Hydrogen removal from Mg-doped AlGaN: a binding energy added where the traps are full

The attempt in section 2 is wrong. It gives hydrogen the activation energy Em + Eb, migration plus binding, in a layer whose Mg traps are saturated.

1. Model and question

A layer of Al0.3Ga0.7N:Mg fills 0 ≤ x ≤ L at uniform temperature T. The surface is at x = 0. No hydrogen crosses the back plane x = L.

Premises:
• Mg is uniform and immobile, with density NA. Each Mg atom traps at most one hydrogen atom.
• Free hydrogen has density h and a constant diffusivity D. Bound hydrogen has density b and does not move. The total is c = h + b.
• The built-in field is left out, so there is no drift.
• Free and bound hydrogen are in local equilibrium, with dissociation constant Kd.

Mass action between free hydrogen, empty traps and filled traps fixes the occupancy θ:

h(NA − b) = Kd b,  θ = b/NA = h/(h + Kd).  (1)

With migration energy Em and binding energy Eb > 0,

D = D0 exp(−Em/kBT),  Kd = Ns exp(−Eb/kBT).  (2)

Here kB is the Boltzmann constant, and D0, Ns, Em, Eb depend on neither T nor c. The flux J and the conservation of hydrogen read

J = −D ∂h/∂x,  ∂c/∂t = D ∂²h/∂x².  (3)

Conventions: the effective diffusivity of the total hydrogen is defined by J = −Deff ∂c/∂x. Its activation energy is Ea = −∂ ln Deff/∂(1/kBT), taken at fixed c and NA.

Given: L = 500 nm, T = 1000 K, NA = 2 × 10¹⁹ cm⁻³. The initial content is uniform, c0 = NA, one hydrogen atom per Mg atom. Its free density and occupancy are called h0 and θ0.

Assumed parameters of the model: D0 = 10⁻³ cm²/s, Em = 1.0 eV, Eb = 1.5 eV, Ns = 4 × 10²² cm⁻³. The alloy enters through these four values, and all numerical results belong to the model. From (2),

D = 9.12 × 10⁻⁹ cm²/s,  Kd = 1.10 × 10¹⁵ cm⁻³,  NA/Kd = 18140.

To measure the hydrogen left in the layer, define the weighted mean

⟨u⟩ = q ∫₀ᴸ u(x) sin(qx) dx,  q = π/(2L).  (4)

The weight is non-negative and ⟨1⟩ = 1. For a function with u = 0 at x = 0 and ∂u/∂x = 0 at x = L, two integrations by parts leave no boundary terms:

⟨∂²u/∂x²⟩ = −q²⟨u⟩.  (5)

Write m = ⟨c⟩, so that m = c0 at t = 0. If the surface is a perfect sink, h = 0 at x = 0, then (3) and (5) give

dm/dt = −⟨h⟩/τ0,  τ0 = 1/(Dq²) = 4L²/(π²D).  (6)

The time τ0 = 0.111 s is the decay time of a layer without traps.

Wanted:
(a) Deff and Ea in the initial state.
(b) The relaxation time τ after a small step, in which the surface value of h is lowered from h0 to h0 − δh, to first order in δh.
(c) The time in which m falls to a given fraction of c0 when the surface is a perfect sink.

2. The attempt (wrong)

The flux is carried by free hydrogen:

J = −D ∂h/∂x.  (W1)

Since Kd ≪ NA, nearly all hydrogen is bound. Freeing an atom costs Eb, so the attempt takes the free hydrogen to be a fixed Boltzmann fraction of the total:

h = (Kd/NA) c = (Ns/NA) exp(−Eb/kBT) c.  (W2)

Inserting (W2) in (W1) gives a constant diffusivity, in which the two energies add:

Dw = D Kd/NA = D0 (Ns/NA) exp[−(Em + Eb)/kBT].  (W3)

The problem is now linear. By (5) the weighted mean relaxes with a single time constant, for the small step and for the perfect sink alike. For the sink, (6) gives m = c0 exp(−t/τw), so

τw = τ0 NA/Kd,  tw = τw ln(c0/m).  (W4)

Wrong answers:
(a) Dw = 5.03 × 10⁻¹³ cm²/s, with activation energy 2.50 eV.
(b) τw = 2010 s.
(c) m/c0 = 0.9 after 212 s, and m/c0 = 0.5 after 1400 s.

3. The symptom

The hydrogen does not add up. Put the initial content c = NA into (W2). The result is h = Kd. At h = Kd, equation (1) gives θ = 1/2. The total that belongs to this free density is therefore

h + b = Kd + NA/2 = 1.00 × 10¹⁹ cm⁻³,

whereas the layer holds 2 × 10¹⁹ cm⁻³. About half of the hydrogen is neither free nor bound. The attempt contradicts the equilibrium on which it rests, already at t = 0.

A limit shows the same fault. Take a layer with c0 > NA and let Eb → ∞. Then Dw → 0, and the attempt says that nothing leaves. But the traps hold at most NA, so h ≥ c − NA at each point. Equation (6) then gives

dm/dt ≤ −(m − NA)/τ0,

and hence m − NA ≤ (c0 − NA) exp(−t/τ0). The excess over NA leaves at least as fast as from a layer without traps, whatever the value of Eb. A diffusivity that vanishes as exp(−Eb/kBT) at all contents cannot produce this.

4. The faulty line

The faulty line is (W2); the sum Em + Eb in (W3) is its consequence. Solving (1) for h gives

h = Kd b/(NA − b) = (Kd/NA) b/(1 − θ).  (7)

Line (W2) makes two replacements in (7): b by c, and the density of empty traps NA − b by the density of all traps NA. The second needs θ ≪ 1.

Test both in the given state. With c = NA, the balance c = h + b gives NA − b = h: there are as many empty traps as free atoms. Equation (1) becomes

h0(h0 + Kd) = NA Kd,  h0 = [√(Kd² + 4NA Kd) − Kd]/2.  (8)

So h0 = 1.48 × 10¹⁷ cm⁻³ and θ0 = 0.9926. Replacing b by c changes h by the factor 1/θ0 = 1.007. Replacing NA − b by NA lowers it by the factor 1/(1 − θ0) = 135. The second replacement is the slip: it lets filled traps capture hydrogen as if they were empty.

Correcting the free fraction and writing Deff = D h/c does not mend the attempt. By (3) the flux follows the gradient of h, so the slope dh/dc is needed. Slope and ratio agree when h is proportional to c, and by (7) it is not. In the given state the ratio is 0.00740 and the slope is 0.502.

5. Mended derivation: the diffusivity

Keep the full isotherm (1). The total density as a function of the free density, and its derivative, the capacity C, are

c(h) = h + NA h/(h + Kd),

C(h) = dc/dh = 1 + NA Kd/(h + Kd)².  (9)

Since C > 0, the relation can be inverted, and ∂h/∂x = (1/C) ∂c/∂x. Equation (3) becomes

∂c/∂t = ∂/∂x (Deff ∂c/∂x),

Deff = D/[1 + NA Kd/(h + Kd)²] = D/[1 + (NA/Kd)(1 − θ)²].  (10)

The second form uses 1 − θ = Kd/(h + Kd). Deff depends on c and so stays inside the outer derivative. Result (10) holds under the four premises of section 1. The large factor NA/Kd comes multiplied by the square of the empty fraction of the traps.

To differentiate at fixed c, express h through c. With the abbreviations

a = c − NA + Kd,  S = √(a² + 4NA Kd),

the non-negative root of the quadratic equation c(h) = c is

h(c) = (a + S)/2 − Kd.  (11)

Since ∂S/∂c = a/S,

Deff = D dh/dc = (D/2)(1 + a/S),  d²h/dc² = 2NA Kd/S³ > 0.  (12)

Thus h(c) is convex, and Deff rises with the hydrogen content.

Temperature enters (12) through D and Kd. By (2),

Ea = Em + g Eb,  g = ∂ ln(Deff/D)/∂ ln Kd at fixed c.

Use ∂a/∂Kd = 1 and ∂S/∂Kd = (a + 2NA)/S. These give ∂(a/S)/∂Kd = 2NA(2Kd − a)/S³. With (S + a)(S − a) = 4NA Kd,

g = (S − a)(2Kd − a)/(2S²).  (13)

The attempt amounts to g = 1 at all contents. Equations (10) and (13) give four cases.

Empty traps, c → 0. Here a = Kd − NA and S = NA + Kd, so

Deff = D Kd/(NA + Kd),  g = NA/(NA + Kd).  (14)

For Kd ≪ NA this is (W3). The sum Em + Eb belongs to this regime.

Partly filled traps, with c < NA fixed and Kd/NA → 0. Then θ → c/NA and S → NA − c, so

Deff/Dw → 1/(1 − c/NA)²,  g → 1.  (15)

The energies still add, but the prefactor of (W3) is too small.

Saturated traps. Define this regime by (NA/Kd)(1 − θ)² ≤ 1: the traps contribute no more to the capacity than the free hydrogen does. By (10) this means Deff ≥ D/2, and by (12) it means a ≥ 0, that is c ≥ NA − Kd. For a ≥ 0 we have 0 < S − a ≤ S, 2Kd − a ≤ 2Kd and S ≥ 2√(NA Kd). Therefore

D/2 ≤ Deff < D,  g ≤ Kd/S ≤ (1/2)√(Kd/NA).  (16)

In the model, the binding energy adds at most 5.6 meV to Em anywhere in this regime. For c > NA + Kd the factor 2Kd − a in (13) is negative, and Ea lies below Em.

The given state, c = NA. It has a = Kd > 0 and is saturated. By (8), NA Kd/(h0 + Kd)² = h0/(h0 + Kd) = θ0. Also S = 2h0 + Kd. Equations (10) and (13) reduce to

Deff = D/(1 + θ0),  Ea = Em + Eb θ0(1 − θ0)/(1 + θ0)².  (17)

This answers (a). As Kd/NA → 0, θ0 → 1, so Deff → D/2 and Ea → Em.

The content c/NA is varied in the figure at fixed T = 1000 K and NA/Kd = 18140, and the slope Deff/D = dh/dc from (12) is compared with the free fraction h/c and with the attempt's constant Dw/D. The three agree while the traps are nearly empty, but Deff rises steeply as they fill, passes 0.502 D at c = NA and approaches D just beyond. The free fraction lags behind and is only 0.00740 in the given state, so D h/c does not reproduce Deff either.

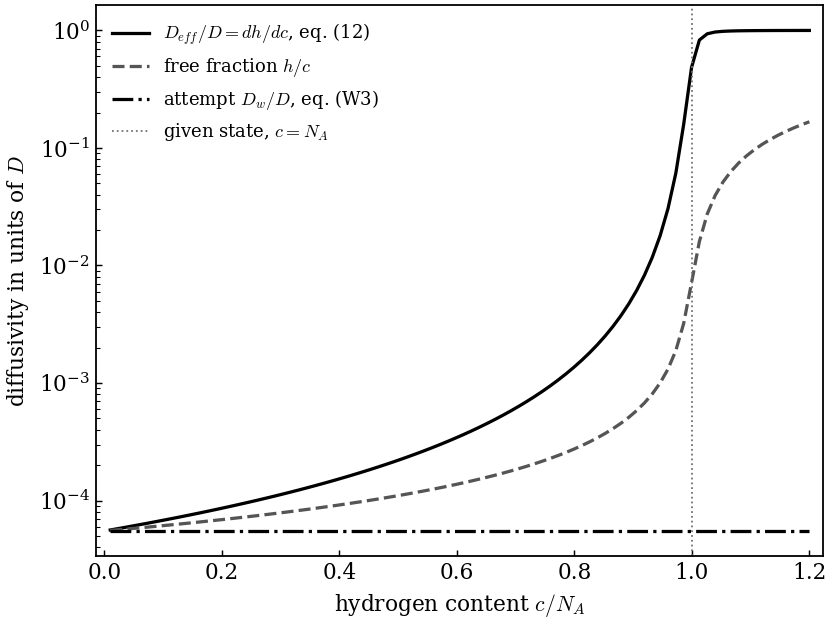

6. Mended derivation: the times

Small step. Put u = h − (h0 − δh), which vanishes at the surface. To first order in δh, equation (3) reads C(h0) ∂u/∂t = D ∂²u/∂x². By (5), ⟨u⟩ decays exponentially with

τ = C(h0) τ0 = (1 + θ0) τ0.  (18)

This answers (b).

Perfect sink, initial rate. At t → 0 the mean ⟨h⟩ tends to h0, and (6) gives

−dm/dt = h0/τ0.  (19)

Differentiating (8) gives ∂ ln h0/∂ ln Kd = h0/(2h0 + Kd) = θ0/(1 + θ0). The initial rate therefore has the activation energy Em + Eb θ0/(1 + θ0), which tends to Em + Eb/2 as θ0 → 1.

Perfect sink, later times. The removal time can be enclosed between two bounds. Both use an auxiliary density H(t), defined by

C(H) dH/dt = −H/τ0,  H(0) = h0.  (20)

Separate the variables, and write θH = H/(H + Kd). The trap part of the integrand is NA dθ/h = (NA/Kd)(1/θ − 1) dθ. The time in which the auxiliary density falls from h0 to H is then

P(H) = τ0 ∫ C(h) dh/h, from H to h0,

P(H) = τ0 ln(h0/H) + τ0 (NA/Kd)[ln(θ0/θH) − (θ0 − θH)].  (21)

Upper bound. The function h(c) is convex by (12), and the weight in (4) is non-negative and normalised. Jensen's inequality gives ⟨h⟩ ≥ h(m), so by (6)

dm/dt ≤ −h(m)/τ0.

By (20), the quantity c(H) obeys the same relation with the equality sign, and it starts from the same value c0. Hence m(t) ≤ c(H(t)).

Lower bound. Try w = H(t) sin(qx). It meets both boundary conditions, and w ≤ h0 at t = 0. Using (20),

C(w) ∂w/∂t − D ∂²w/∂x² = (w/τ0)[1 − C(w)/C(H)] ≤ 0,

because w ≤ H and C is a decreasing function. So w is a subsolution of (3). The comparison principle for parabolic equations applies, since C is smooth, positive and bounded for h ≥ 0. It gives h ≥ w, and hence m(t) ≥ ⟨c(w)⟩.

To evaluate this mean, put y = H/Kd and φ = qx, and divide out the fraction in c(w):

⟨c(w)⟩ = πH/4 + NA [1 − π/(2y) + G(y)/y].  (22)

Here G(y) is the integral of 1/(1 + y sin φ) over 0 ≤ φ ≤ π/2. It equals arcosh(y)/√(y² − 1) for y > 1 and arccos(y)/√(1 − y²) for y < 1.

For a target value m, find H1 from c(H1) = m by (11). Find H2 by setting (22) equal to m; it must satisfy H2 ≤ h0, as it does for each target below. By (6), m decreases monotonically. It has not yet passed the target at time P(H2) and has reached it by time P(H1). The removal time t obeys

P(H2) ≤ t ≤ P(H1).  (23)

This answers (c).

7. Size of the error

Diffusivity in the initial state. Equation (17) gives Deff = 4.58 × 10⁻⁹ cm²/s, against the wrong 5.03 × 10⁻¹³ cm²/s. The attempt is too low by the factor

Deff/Dw = (NA/Kd)/(1 + θ0) = 9100.

Activation energy. Equation (17) gives Ea = 1.003 eV, against the wrong 2.500 eV. The excess, 1.497 eV, is nearly the whole binding energy.

Small step. Equation (18) gives τ = 0.221 s, against the wrong 2010 s. The attempt is too long by the same factor, 9100. On cooling from 1000 K to 900 K, τ grows by the factor 3.64, while the attempt predicts 25.1. The error grows as the temperature falls.

Dependence on content. Equations (11) to (13) give, at 1000 K:

c/NA | θ | Deff/D | Deff/Dw | Ea (eV)
0.01 | 0.0100 | 5.62 × 10⁻⁵ | 1.02 | 2.500
0.5 | 0.4999 | 2.20 × 10⁻⁴ | 4.00 | 2.499
0.9 | 0.8995 | 0.00543 | 98.5 | 2.477
0.99 | 0.9861 | 0.222 | 4020 | 1.657
1 | 0.9926 | 0.502 | 9100 | 1.003
1.1 | 0.9995 | 0.995 | 1.80 × 10⁴ | 0.992

By (12), Deff/D is a function of a/(2√(NA Kd)). The passage into saturation thus takes place over a range of content set by 2√(NA Kd), which is 1.5 % of NA. A high occupancy is not enough to remove Eb from Ea: at c/NA = 0.9, g is still 0.985.

Initial rate at a perfect sink. The attempt gives −dm/dt = Kd/τ0, and (19) gives h0/τ0. The attempt is too slow by the factor h0/Kd = 134. The activation energy of this rate is 1.75 eV, against the wrong 2.50 eV.

Removal times at a perfect sink. The wrong time is from (W4), the bounds are from (23), and the last column is the factor by which the attempt is too long.

m/c0 | wrong tw (s) | true t (s) | tw/t
0.99 | 20.2 | 0.0632 to 0.212 | 95.4 to 320
0.9 | 212 | 5.49 to 11.2 | 19.0 to 38.6
0.5 | 1400 | 262 to 390 | 3.58 to 5.33
0.1 | 4640 | 2430 to 2830 | 1.64 to 1.91

The error is largest at the start and shrinks as the traps empty. The factor 9100 in the initial diffusivity therefore does not carry over to the time for a deep removal. Two limits of (21) account for this.

First let Kd/NA → 0 at a fixed target m < NA. Then θ0 → 1, the values of θH at both bounds tend to constants, and

P(H)/τw → −ln θH − (1 − θH).

Both bounds become fixed multiples of τw, so the factor exp[(Em + Eb)/kBT] returns to the removal time. For the upper bound θH → m/NA, and P(H1) tends to tw − τw(1 − m/NA). In this limit the attempt overstates the time by at least τw(1 − m/NA).

Second let m → 0 at fixed Kd. Then H1 and H2 become proportional to m, and both bounds grow as τ0(1 + NA/Kd) ln(c0/m) plus bounded terms. So tw/t → NA/(NA + Kd). For Kd ≪ NA, the diffusivity (W3) describes the tail of the removal, when the traps are empty. The saturated layer at the start has Deff = D/(1 + θ0), close to D/2, with an activation energy close to Em.